Opposite effects of gap ripple on curtain flow

PROBLEM

In a spatial atomic layer deposition head, an inert gas curtain flows through the narrow gap between a flat head face and a glass sheet. The sheet is at rest and has sinusoidal waviness. Its amplitude, measured from the mean plane to a crest, is a = 0.02 mm, and the mean gap is h₀ = 0.1 mm. The other data are:

Curtain length along the flow: L = 20 mm
Curtain width: W = 100 mm
Ripple wavelength: λ = 10 mm
Pressure drop along L: Δp = 200 Pa
Viscosity of the model gas (assumed): μ = 1.8 × 10⁻⁵ Pa s

Find the volume flow for a flat sheet and for two orientations of the ripple:

A. The gap height varies across the width, so the crests run parallel to the flow.
B. The gap height varies along the flow, so the crests run perpendicular to it.

Find also the pressure drop that restores the flat-sheet flow in case B.

Premises. The flow is steady, laminar and incompressible, with constant viscosity and no slip at the two faces. Inertia and gravity are neglected. The gap varies slowly, so the leading order in its slope is kept; the largest slope of the sheet is 2πa/λ = 0.0126. The pressure is uniform along the inlet edge and along the outlet edge. The side edges are sealed, and their drag is neglected.

RESULT

Write the gap as h = h₀(1 + e sin s), where s is the ripple phase and e = a/h₀, with 0 < e < 1. Over whole periods, at fixed Δp and fixed mean gap,

Q_A/Q₀ = 1 + 3e²/2

Q_B/Q₀ = (1 − e²)^(5/2) / (1 + e²/2)

Q₀ = W h₀³ Δp / (12 μ L)

Here e = 0.200, and the flows are:

Flat sheet: Q₀ = 4.63 cm³/s
Case A: Q_A = 4.91 cm³/s, a change of +6 %
Case B: Q_B = 4.10 cm³/s, a change of −11.5 %

In case B a pressure drop of 226 Pa restores Q₀. These flows and this pressure belong to the model defined by the data and premises above.

SOLUTION

1. Flow through a local gap

Let x point along the flow, y across the width and z from one face to the other. At leading order in the slope, the pressure p does not depend on z. With G = −∂p/∂x, the momentum balance along x is

μ ∂²u/∂z² = −G, with u = 0 at z = 0 and z = h.

Two integrations give u = G z(h − z)/(2μ). The flow per unit width is therefore

q = ∫₀ʰ u dz = h³G/(12μ).

The same relation holds along y with the gradient −∂p/∂y. Conservation of volume then requires

∂/∂x(h³ ∂p/∂x) + ∂/∂y(h³ ∂p/∂y) = 0.

For a flat sheet, G = Δp/L everywhere. Multiplying q by W gives Q₀. With the data inserted,

Q₀ = (100 mm)(0.1 mm)³(200 Pa) / [12 (1.8 × 10⁻⁵ Pa s)(20 mm)]
= 4630 mm³/s
= 4.63 cm³/s.

The unit follows from mm · mm³ · Pa/(Pa s · mm) = mm³/s.

2. Case A: parallel channels

Here h depends on y alone. A pressure that falls linearly with x and does not depend on y satisfies the volume balance and all the edge conditions. Every strip of the width thus has the same gradient Δp/L, and the strip flows add:

Q_A = [Δp/(12μL)] ∫₀ᵂ h³ dy.

The width contains W/λ = 10 periods, so the integral equals W h₀³ times the average of (1 + e sin s)³ over one period. Denote this average by ⟨ ⟩. Since ⟨sin s⟩ = ⟨sin³ s⟩ = 0 and ⟨sin² s⟩ = 1/2,

Q_A/Q₀ = 1 + 3e⟨sin s⟩ + 3e²⟨sin² s⟩ + e³⟨sin³ s⟩ = 1 + 3e²/2.

For e = 0.200 the ratio is 1.060, hence

Q_A = 1.060 × 4.63 cm³/s = 4.91 cm³/s.

3. Case B: resistances in series

Here h depends on x alone. A pressure that depends on x alone satisfies the side conditions, and the volume balance makes q the same at every x. The gradient is G = 12μq/h³, so the pressure drops add:

Δp = 12μq ∫₀ᴸ dx/h³.

The length contains L/λ = 2 periods. The integral is therefore (L/h₀³)⟨(1 + e sin s)⁻³⟩, and with Q_B = Wq,

Q_B/Q₀ = 1/⟨(1 + e sin s)⁻³⟩.

To find the average, introduce a parameter b > e and define

J(b) = (1/2π) ∫ ds/(b + e sin s), taken from −π to π.

The substitution t = tan(s/2) gives sin s = 2t/(1 + t²) and ds = 2 dt/(1 + t²). Completing the square in the denominator yields

J(b) = (1/πb) ∫ dt/[(t + e/b)² + 1 − e²/b²], taken from −∞ to ∞,
= (b² − e²)^(−1/2).

Differentiating the integrand of J twice with respect to b produces 2/(b + e sin s)³. Half of the second derivative of J is therefore the required average:

⟨(b + e sin s)⁻³⟩ = J″(b)/2 = (b² + e²/2)/(b² − e²)^(5/2).

Setting b = 1 gives

Q_B/Q₀ = (1 − e²)^(5/2)/(1 + e²/2).

For e = 0.200 the ratio is 0.8853, hence

Q_B = 0.8853 × 4.63 cm³/s = 4.10 cm³/s.

Q_B is proportional to Δp. The pressure drop that restores Q₀ is therefore

Δp_B = Δp/(Q_B/Q₀) = 200 Pa/0.8853 = 226 Pa.

4. Why the signs differ

For every 0 < e < 1, the ratio in case A exceeds 1. In case B the numerator is below 1 and the denominator above 1, so the ratio is below 1. The same ripple thus raises the flow in one orientation and lowers it in the other.

The cubic law acts on different quantities in the two cases. In case A the gradient is uniform, and the local flow per unit width differs between the widest and narrowest places by the factor

[(1 + e)/(1 − e)]³ = 3.38.

The wide strips gain more flow than the narrow strips lose. In case B the flow per unit width is uniform, and the gradient differs by this same factor. It is 17.3 Pa/mm at the narrowest place and 5.12 Pa/mm at the widest, while its mean remains Δp/L = 10 Pa/mm. The narrow places add more resistance than the wide places remove.

For small e, expansion of the two ratios gives

Q_A/Q₀ − 1 = 3e²/2

Q_B/Q₀ − 1 = −3e² + terms of order e⁴.

The fractional loss in case B therefore tends to twice the fractional gain in case A as e tends to zero. At e = 0.200 the loss is 1.91 times the gain.

The plot below shows both flow ratios against e at fixed Δp and fixed mean gap, together with the small-e form 1 − 3e² for case B; the vertical line marks e = 0.200. The two ratios separate from 1 in opposite directions as the ripple grows. The small-e form follows case B closely at first, then falls below it and overstates the loss.

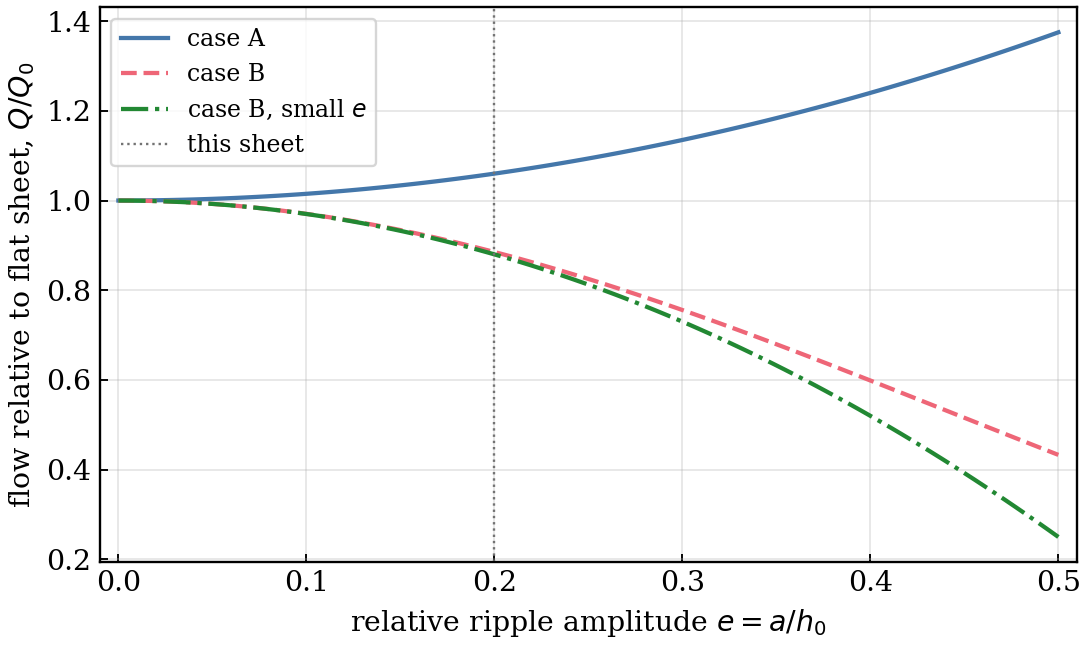

